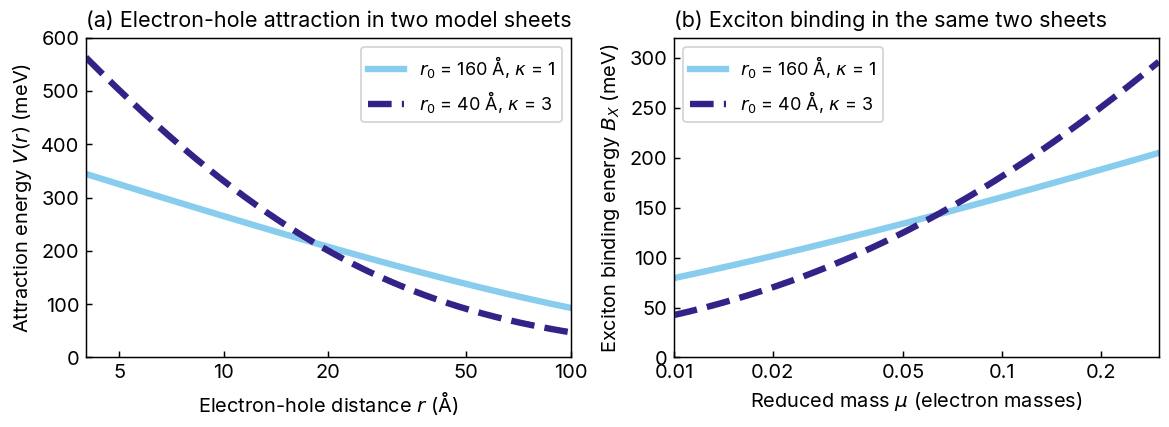

Which of these two model sheets holds an electron and a hole together better depends on their reduced mass $\mu$. To the left of the crossing in panel (b), the more polarizable sheet in vacuum (solid; screening length $r_0$ = 160 Å) wins. To the right, the less polarizable sheet in surroundings of dielectric constant $\kappa$ = 3 (dashed) wins. At the crossing the binding energies are equal, but the slopes still separate the two excitons, because they measure kinetic energy.

In the effective-mass model used here, the kinetic energy operator scales as $1/\mu$ and the attraction doesn't contain $\mu$. To first order, a small change of mass therefore acts only through the kinetic term:

$$\langle T\rangle=\frac{dB_X}{d\ln\mu}.$$

The ticks at 0.02 and 0.2 lie equally far on either side of the crossing, so the chord between them gives nearly the slope there. With $\ln 10=2.30$:

- **Solid:** $(188-102)/2.30\approx37$ meV
- **Dashed:** $(250-70)/2.30\approx78$ meV

Reading each height to ±3 meV leaves at most ±3 meV on either result. The dashed exciton has about twice the kinetic energy at the same binding, so its mean attraction must be about 41 meV stronger.

Panel (a) turns this into a length. Add the binding energy at the crossing to each $\langle T\rangle$ to get the mean attraction, then find the distance at which the matching curve has that height. This gives about 28 ± 4 Å for the solid curve and 18 ± 2 Å for the dashed one. These are equivalent distances, not mean radii, but they show which pair is more tightly packed.

For carriers near the crossing mass, the choice therefore rests on something other than binding. The dashed sheet gives the more compact exciton. The solid sheet gives the binding less sensitive to mass: a 10% heavier pair gains about 4 meV there, against 7 meV in the other.